# Bijvoet differences and the precision of the Flack, Parsons and Hooft parameters

## The difference between Friedel mates

**Student:** A structure and its inverted image have the same interatomic distances. How can diffracted intensities tell them apart, let alone with an error bar?

**Lecturer:** Through the phase shift that an atom adds on scattering. Take these premises. Scattering is kinematic, and the atoms are spherical and at rest. Atom $j$ at $\mathbf r_j$ has the scattering factor $f_j+if''_j$, where $f_j$ and $f''_j$ are real and independent of the direction of the reciprocal-lattice vector $\mathbf h$, and $f_j$ includes the real dispersion correction. Waves are written $\exp[i(\omega t-\mathbf k\cdot\mathbf r)]$ and the scattering vector is $\mathbf k'-\mathbf k=2\pi\mathbf h$, so absorption means $f''_j>0$. With $\varphi_j=2\pi\mathbf h\cdot\mathbf r_j$ the structure factor is

$$F(\mathbf h)=A+iB,\qquad A=\sum_j f_je^{i\varphi_j},\qquad B=\sum_j f''_je^{i\varphi_j}.$$

Reversing $\mathbf h$ conjugates $A$ and $B$ but leaves the factor $i$ between them alone. Thus $F(-\mathbf h)=A^*+iB^*$, whose modulus is $|A-iB|$. Since $|A\pm iB|^2=|A|^2+|B|^2\pm2\,\mathrm{Im}(AB^*)$, the sum and difference for the Friedel pair $\pm\mathbf h$ are

$$\begin{aligned}S&=|F(\mathbf h)|^2+|F(-\mathbf h)|^2=2\left(|A|^2+|B|^2\right),\\ D&=|F(\mathbf h)|^2-|F(-\mathbf h)|^2=4\,\mathrm{Im}(AB^*).\end{aligned}\tag{1}$$

$D$ is the Bijvoet difference. Written out, $\mathrm{Im}(AB^*)=\sum_{j,k}f_jf''_k\sin(\varphi_j-\varphi_k)$. The terms with $j=k$ vanish, and the terms $(j,k)$ and $(k,j)$ have opposite sines, so

$$D=4\sum_{j<k}C_{jk}\sin(\varphi_j-\varphi_k),\qquad C_{jk}=f_jf''_k-f_kf''_j.\tag{2}$$

**Student:** So any absorbing atom makes the two intensities unequal.

**Lecturer:** No. If all atoms have the same ratio $f''_j/f_j$, every $C_{jk}$ vanishes. If the structure has a centre of symmetry, put the origin there: the phases come in opposite pairs, $A$ and $B$ are real, and again $D=0$. You need both a structure without a centre and atoms with different ratios. Replacing every $\mathbf r_j$ by $-\mathbf r_j$ then reverses all phases, which keeps $S$ and reverses $D$. The sign of $D$ carries the hand.

**Student:** Reversing the sign of every $f''_j$ would reverse $D$ too.

**Lecturer:** It would, and you would assign the opposite hand. That is why the sign of $f''$ and the sign in the exponent were fixed together.

## From a twin fraction to a quotient

**Student:** A hand is a choice between two answers. Where does a continuous parameter come from?

**Lecturer:** Let a volume fraction $x$ of the crystal be inverted relative to the structural model; this is the Flack parameter. Assume that the model is otherwise correct, that there is no other twinning, and that the domains add in intensity. Assume also that the two members of a pair share one factor $K$, which contains exposure, absorption and geometry and may differ from pair to pair. The expected counts are

$$I_\pm=K\left[(1-x)|F(\pm\mathbf h)|^2+x|F(\mp\mathbf h)|^2\right].\tag{3}$$

Add and subtract these, with the abbreviation $\gamma=1-2x$:

$$I_++I_-=KS\equiv\bar N,\qquad I_+-I_-=\gamma KD.\tag{4}$$

The sum contains no information on $x$. In the quotient the factor $K$ cancels:

$$q\equiv\frac{I_+-I_-}{I_++I_-}=(1-2x)\,Q,\qquad Q\equiv Q_{\rm calc}=\frac DS.\tag{5}$$

The correct hand gives $q=Q$, the wrong hand gives $q=-Q$, and an equal mixture gives zero.

**Student:** That is a ratio of expectation values. I measure a ratio of noisy counts, and its mean need not be the ratio of the means.

**Lecturer:** Then we need a premise about the noise. Let the counts $n_+$ and $n_-$ be independent Poisson variables with means $I_+$ and $I_-$, without background, and let different pairs be independent. Write $N=n_++n_-$ and $\Delta=n_+-n_-$. The joint probability factorises:

$$e^{-\bar N}\frac{I_+^{n_+}I_-^{n_-}}{n_+!\,n_-!}=\frac{e^{-\bar N}\bar N^N}{N!}\;\binom{N}{n_+}p^{n_+}(1-p)^{n_-},\qquad p=\frac{I_+}{\bar N}=\frac{1+q}{2}.$$

At a given total $N\ge1$, the count $n_+$ is therefore binomial, with mean $Np$ and variance $Np(1-p)$. The observed quotient $Q_{\rm obs}=\Delta/N=2n_+/N-1$ is linear in $n_+$, so its mean and variance are

$$\mathrm E[Q_{\rm obs}]=2p-1=(1-2x)Q,\qquad \sigma_Q^2=\frac{4p(1-p)}{N}=\frac{1-q^2}{N}.\tag{6}$$

Under this premise the quotient has no bias, even for a weak pair.

## The Parsons estimate

**Lecturer:** Equation (6) describes a straight line through the origin with slope $\gamma$. The Parsons estimate comes from fitting that line. With $\sum_{\mathbf h}$ running once over each Friedel pair, and with the weights held fixed, minimise

$$\chi^2=\sum_{\mathbf h}\frac{(Q_{\rm obs}-\gamma Q)^2}{\sigma_Q^2}.$$

Setting the derivative with respect to $\gamma$ to zero gives

$$\hat\gamma=\frac1W\sum_{\mathbf h}\frac{Q\,Q_{\rm obs}}{\sigma_Q^2},\qquad W=\sum_{\mathbf h}\frac{Q^2}{\sigma_Q^2}.\tag{7}$$

Inserting $\mathrm E[Q_{\rm obs}]=\gamma Q$ shows that $\hat\gamma$ has the mean $\gamma$. The variances of independent terms add, so

$$\mathrm{var}\,\hat\gamma=\frac1{W^2}\sum_{\mathbf h}\frac{Q^2}{\sigma_Q^4}\,\sigma_Q^2=\frac1W.$$

The estimate $\hat x=(1-\hat\gamma)/2$ has half the standard deviation of $\hat\gamma$:

$$\boxed{\;\sigma(x)=\frac{1}{2\left(\sum_{\mathbf h}Q_{\rm calc}^2/\sigma_Q^2\right)^{1/2}}\;}\tag{8}$$

This step needs independent, unbiased quotients of known variance, and no particular shape of their distribution.

**Student:** But your variances contain $q$, and $q$ contains the answer. Isn't that circular?

**Lecturer:** From here on take the anomalous signal to be weak, and drop $q^2$ beside 1. The weight of a pair is then $N$, and

$$\hat\gamma=\frac{\sum_{\mathbf h}Q\,\Delta}{W},\qquad W=\sum_{\mathbf h}NQ^2.\tag{9}$$

Nothing on the right depends on knowing $x$. This estimate is still unbiased, and by (6) its variance is $\sum_{\mathbf h}NQ^2(1-q^2)/W^2$, which cannot exceed $1/W$. The simplification therefore does not understate the error. To this order $\sigma(x)$ is the same for a pure crystal and for a twin.

**Student:** Suppose the fit returns a negative $\hat x$. No volume fraction is negative.

**Lecturer:** The estimate is not the fraction. For $x=0$ it has mean zero and a nonzero variance, so it must sometimes be negative. Replacing the negative values by zero would make its mean positive and introduce a bias.

**Student:** And if the two mates do not share the same $K$?

**Lecturer:** Then a premise fails, and we can calculate the effect. Let their factors be $K(1\pm\eta)$. The quotient of the expected counts becomes

$$\frac{(1+q)(1+\eta)-(1-q)(1-\eta)}{(1+q)(1+\eta)+(1-q)(1-\eta)}=\frac{q+\eta}{1+q\eta}=q+\eta(1-q^2)+O(\eta^2).$$

To first order in $\eta$, again dropping $q^2$, equation (9) turns this into a shift

$$\delta x=-\frac{1}{2W}\sum_{\mathbf h}NQ\,\eta.\tag{10}$$

The part of $\eta$ that correlates with $Q$ biases the result. Multiplying all counts by a common factor reduces $\sigma(x)$ and leaves this shift unchanged, so (8) does not account for it. For the rest we return to $\eta=0$.

## The Hooft and Flack estimates

**Student:** The Hooft parameter comes from Bayes' theorem, and it uses differences. Why should its width have anything to do with a least-squares fit to quotients?

**Lecturer:** Work it out. By (4) and (5), the difference $\Delta$ has the mean $\gamma KD=\gamma\bar NQ$. Its variance is the sum of the two Poisson variances, $\bar N$, which is independent of $\gamma$. Add three premises: $K$ is known, the counts are large enough for $\Delta$ to be treated as Gaussian, and the prior for $\gamma$ is flat over the real line. Bayes' theorem gives the posterior

$$P(\gamma)\propto\exp\left[-\frac12\sum_{\mathbf h}\frac{(\Delta-\gamma\bar NQ)^2}{\bar N}\right].$$

The sum in the exponent is $\gamma^2\sum\bar NQ^2-2\gamma\sum Q\Delta$ plus a term free of $\gamma$. Completing the square gives

$$P(\gamma)\propto e^{-W_H(\gamma-\gamma_H)^2/2},\qquad \gamma_H=\frac{\sum_{\mathbf h}Q\,\Delta}{W_H},\qquad W_H=\sum_{\mathbf h}\bar NQ^2.\tag{11}$$

The Hooft parameter $y$ is the posterior mean of $(1-\gamma)/2$, and its uncertainty is the posterior standard deviation:

$$y=\frac{1-\gamma_H}{2},\qquad \sigma(y)=\frac{1}{2\sqrt{W_H}}.\tag{12}$$

Compare (11) with (9). The numerators are identical, and the denominators differ in having $\bar N$ in place of $N$. The relative fluctuation of $N$ about $\bar N$ is $\bar N^{-1/2}$. For large counts and a weak anomalous signal, then, $y$ coincides with $\hat x$, and the width of the Gaussian posterior is (8). In that limit I write $W$ for both sums and $\sigma$ for both widths.

**Student:** What if I know beforehand that the crystal is not twinned?

**Lecturer:** Then give equal prior probability to $\gamma=+1$ and $\gamma=-1$ and none to other values. The likelihood is unchanged, so the logarithm of the odds for the model's hand is

$$\ln\frac{P(+1)}{P(-1)}=\frac W2\left[(1+\gamma_H)^2-(1-\gamma_H)^2\right]=2W\gamma_H=\frac{1-2y}{2\sigma^2}.$$

You choose the model's hand when $y<1/2$. If that hand is correct, $y$ is Gaussian over repeated experiments, with mean zero and standard deviation $\sigma$, because it is linear in the differences. The probability of a wrong choice is the area of the tail beyond $1/2$:

$$P_{\rm wrong}=\frac12\,\mathrm{erfc}\left(\frac{1}{2\sqrt2\,\sigma}\right).\tag{13}$$

By symmetry the same probability holds if the other hand is correct.

**Student:** And the Flack estimate, where (3) is fitted to the individual intensities? It uses twice as many observations.

**Lecturer:** Give both members of a pair the fixed weight $2/\bar N$, the reciprocal of their mean variance. Their residuals $r_\pm=n_\pm-I_\pm$ obey $2(r_+^2+r_-^2)=(r_++r_-)^2+(r_+-r_-)^2$, so the quantity to be minimised is

$$\chi_F^2=\sum_{\mathbf h}\frac{(N-KS)^2}{\bar N}+\sum_{\mathbf h}\frac{(\Delta-\gamma KD)^2}{\bar N}.\tag{14}$$

The additional observations are the sums, and they do not contain $x$. The second term is the sum in the exponent of the Hooft posterior. With the structure and the scale fixed, the Flack estimate and its variance are those of (12).

**Student:** But I refine the scale along with $x$. That must cost some precision.

**Lecturer:** Multiply every $K$ by a common factor $e^\kappa$ and linearise about $\kappa=0$. The predicted sum has the derivatives $0$ and $\bar N$ with respect to $\gamma$ and $\kappa$. The predicted difference has the derivatives $\bar NQ$ and $\gamma\bar NQ$. Summing their products with the weights $1/\bar N$, and writing $N_{\rm tot}=\sum_{\mathbf h}\bar N$, gives the normal matrix and the variance that it assigns to $\gamma$:

$$H=\begin{pmatrix}W&\gamma W\\ \gamma W&N_{\rm tot}+\gamma^2W\end{pmatrix},\qquad (H^{-1})_{\gamma\gamma}=\frac1W\left(1+\gamma^2\frac{W}{N_{\rm tot}}\right).$$

The ratio $W/N_{\rm tot}$ is the mean of $Q^2$ weighted by counts. The correction is thus of the order $q^2$ that we have already dropped.

**Student:** Then agreement among the three parameters is no independent confirmation of the hand.

**Lecturer:** Under these premises it is not. All three rest on the one statistic $\sum Q\Delta$, and an imbalance between the mates shifts all three by (10).

## Predicting the precision from the composition

**Student:** To evaluate $W$ I need every $Q$, and for that I need the structure. Can I estimate the precision before solving it?

**Lecturer:** Adopt a statistical model. Let the space group be $P1$ and let the atoms be placed independently and uniformly in the cell. For $\mathbf h\ne0$ the phases $\varphi_j$ are then independent and uniform on a circle. Angle brackets denote the average over these positions.

Square (2). A term multiplied by itself contains $\langle\sin^2(\varphi_j-\varphi_k)\rangle=1/2$. In a product of terms from two different atom pairs, at least one phase occurs in just one of the two sines, even when the pairs share an atom. Averaging over that phase gives zero. Hence $\langle D\rangle=0$ and

$$\boxed{\;\langle D^2\rangle=8\sum_{j<k}\left(f_jf''_k-f_kf''_j\right)^2\;}\tag{15}$$

This is $\langle(I_+-I_-)^2\rangle$ for an untwinned crystal with $K=1$. By (4), the general case has the further factor $K^2(1-2x)^2$.

Now define

$$\Sigma_0=\sum_jf_j^2,\qquad \Sigma_1=\sum_jf_jf''_j,\qquad \Sigma_2=\sum_j(f''_j)^2.$$

The same phase averaging gives $\langle|A|^2\rangle=\Sigma_0$, $\langle AB^*\rangle=\Sigma_1$ and $\langle|B|^2\rangle=\Sigma_2$, so $\langle S\rangle=2(\Sigma_0+\Sigma_2)$. Lagrange's identity connects these sums with (15):

$$\Gamma\equiv\sum_{j<k}C_{jk}^2=\Sigma_0\Sigma_2-\Sigma_1^2.$$

**Student:** But each pair contributes $\bar NQ^2=KD^2/S$ to $W$. You need $\langle D^2/S\rangle$, and you have $\langle D^2\rangle$ and $\langle S\rangle$ separately. Weak reflections could dominate the average of the ratio.

**Lecturer:** By (1), $D^2\le16|A|^2|B|^2$ and $S\ge2|A|^2$, so $D^2/S\le8|B|^2$ however small $A$ becomes. This bound also allows us, by dominated convergence, to replace $S$ by $2|A|^2$ inside the average to lowest order in the $f''_j$.

To evaluate the average, add the premise of many atoms of each kind. By the central limit theorem, $A$ and $B$ are then jointly Gaussian complex variables with no preferred phase. Remove from $B$ its part proportional to $A$:

$$B_\perp=B-\frac{\Sigma_1}{\Sigma_0}A,\qquad \langle AB_\perp^*\rangle=0,\qquad \langle|B_\perp|^2\rangle=\Sigma_2-\frac{\Sigma_1^2}{\Sigma_0}=\frac{\Gamma}{\Sigma_0}.$$

Also $\langle AB_\perp\rangle=0$, since $\langle e^{i(\varphi_j+\varphi_k)}\rangle=0$. Uncorrelated jointly Gaussian variables are independent. The removed part does not contribute to $D$, because $AA^*$ is real. With $\theta=\arg A$,

$$\frac{D^2}{2|A|^2}=8\left[\mathrm{Im}\left(e^{i\theta}B_\perp^*\right)\right]^2.$$

The modulus of $A$ has cancelled. The phase of $B_\perp$ is uniform and independent of $\theta$, so the squared imaginary part averages to half of $\langle|B_\perp|^2\rangle$. To lowest order in the $f''_j$,

$$\left\langle\frac{D^2}{S}\right\rangle=\frac{4\Gamma}{\Sigma_0}=\frac{\langle D^2\rangle}{\langle S\rangle}.\tag{16}$$

In this limit the mean of the ratio does equal the ratio of the means.

Finally, take the same $K$ for all pairs, and enough pairs to replace the sums over $\mathbf h$ by their averages. Then $W=K\sum_{\mathbf h}4\Gamma/\Sigma_0$ and $N_{\rm tot}=K\sum_{\mathbf h}2\Sigma_0$. Eliminating $K$ from (8) gives

$$\sigma(x)=\frac{1}{2R\sqrt{N_{\rm tot}}},\qquad R^2=\frac{W}{N_{\rm tot}}=\frac{2\sum_{\mathbf h}\Gamma/\Sigma_0}{\sum_{\mathbf h}\Sigma_0}.\tag{17}$$

$R$ is the root-mean-square quotient, weighted by counts.

**Student:** The scattering factors still depend on the angle inside those sums.

**Lecturer:** Specialise to two elements, with $m_1$ and $m_2$ atoms of atomic numbers $Z_1$ and $Z_2$. Assume $f_j=Z_j\,g(|\mathbf h|)$ with a common shape $g$, and let $f''_j$ be independent of angle. Pairs of like atoms have $C_{jk}=0$, and there are $m_1m_2$ unlike pairs, so

$$\Gamma=m_1m_2\,g^2C_0^2,\qquad C_0=Z_1f''_2-Z_2f''_1,\qquad \Sigma_0=g^2\left(m_1Z_1^2+m_2Z_2^2\right).$$

The shape cancels from $\Gamma/\Sigma_0$: at equal $K$, a weak pair at high angle contributes on average as much to $W$ as a strong pair at low angle. With $\overline{g^2}$ the mean of $g^2$ over the measured pairs,

$$R=\frac{\sqrt{2m_1m_2}\;|C_0|}{\left(m_1Z_1^2+m_2Z_2^2\right)\sqrt{\overline{g^2}}}.\tag{18}$$

Multiplying $m_1$ and $m_2$ by a common factor leaves $R$ unchanged, so the composition suffices.

## The hand of α-quartz with Cu and Mo radiation

**Student:** What does this give for quartz?

**Lecturer:** Its two forms have the space groups $P3_121$ and $P3_221$. Inversion keeps the rotation of a screw operation and reverses its translation, turning $c/3$ into $-c/3$, which is equivalent to $2c/3$. It thus exchanges the two groups, and $x$ is the fraction of the other hand. The compiled lattice constants at 298 K are $a$ = 4.9137 Å and $c$ = 5.4047 Å (Sutter 2016), giving a cell volume $V=\sqrt3\,a^2c/2$ of 113 Å³.

**Student:** A crystal with a screw axis is not a set of random atoms in $P1$.

**Lecturer:** The numbers will be those of a model. It takes the cell and the composition SiO₂ from quartz, imposes no symmetry, and adopts the Gaussian statistics behind (16) as a premise. Silicon has $Z_1$ = 14 and oxygen has $Z_2$ = 8, with $m_1:m_2=1:2$. We assume $g=\exp(-b|\mathbf h|^2)$ with $b$ = 1 Å². The wavelengths and the values of $f''$ in the table below are assumed round parameters that stand for Cu and Mo radiation.

Measure all pairs out to a spacing $d_{\min}$ = 0.8 Å. Both wavelengths are shorter than $2d_{\min}$, so Bragg's law can be satisfied throughout. The reciprocal lattice has $V$ points per unit volume, and the sphere of radius $1/d_{\min}$ therefore holds about $2\pi V/(3d_{\min}^3)$ = 462 Friedel pairs. Replacing the mean over these points by an integral over the sphere, with $u=|\mathbf h|d_{\min}$ and $\mu=2b/d_{\min}^2$, gives

$$\overline{g^2}=3\int_0^1u^2e^{-\mu u^2}\,du=\frac{3\sqrt\pi\,\mathrm{erf}\sqrt\mu}{4\mu^{3/2}}-\frac{3e^{-\mu}}{2\mu},$$

which is 0.217. Collect $N_{\rm tot}$ = 100000 counts with each radiation, an average of 216 per pair. Equations (17) and (18) give the following, where the last row uses $N_{\rm tot}=1/(4R^2\sigma^2)$.

| Quantity | Cu | Mo |
|---|---|---|
| Assumed wavelength (Å) | 1.54 | 0.71 |
| Assumed $f''_1$, silicon | 0.33 | 0.07 |
| Assumed $f''_2$, oxygen | 0.03 | 0.006 |
| $C_0$ | −2.22 | −0.476 |
| $R$ (%) | 2.94 | 0.631 |
| $\sigma(x)$ at the stated total | 0.054 | 0.25 |
| Total counts for $\sigma(x)$ = 0.04 | 1.8 × 10⁵ | 3.9 × 10⁶ |

**Student:** So the Mo data cannot decide the hand?

**Lecturer:** They can with more counts. For an untwinned crystal of the model and the stated total, (13) gives a probability of 2.3 % of choosing the wrong hand with Mo radiation, and less than one in a million with Cu radiation. At equal resolution and equal total counts, every factor in (17) and (18) except $|C_0|$ is the same for the two radiations. In this model the Mo uncertainty is therefore 4.66 times the Cu uncertainty, and Mo radiation needs 21.8 times as many detected photons to reach the same precision in the Flack, Parsons or Hooft parameter.

Equation (17) makes $\sigma(x)$ fall as $N_{\rm tot}^{-1/2}$, so on logarithmic axes the two radiations give parallel lines, drawn here for the SiO₂ model with $d_{\min}$ = 0.8 Å, $b$ = 1 Å² and the assumed $f''$ of the table. The Cu line reaches $\sigma(x)$ = 0.04 at 1.8 × 10⁵ counts and the Mo line at 3.9 × 10⁶. The horizontal gap between them is the same factor of 21.8 at every precision.

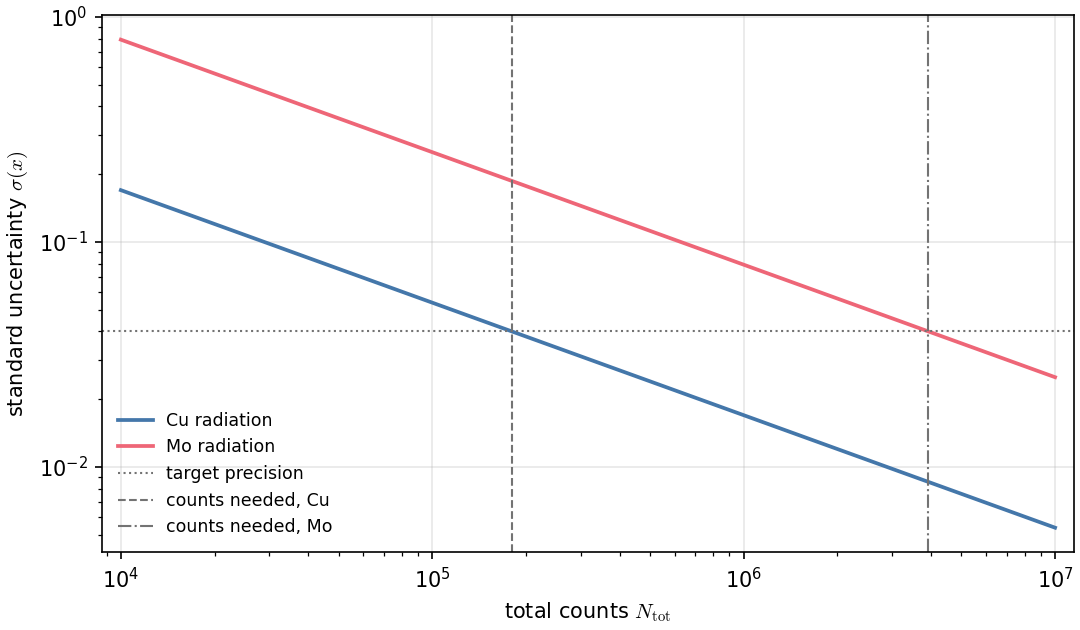

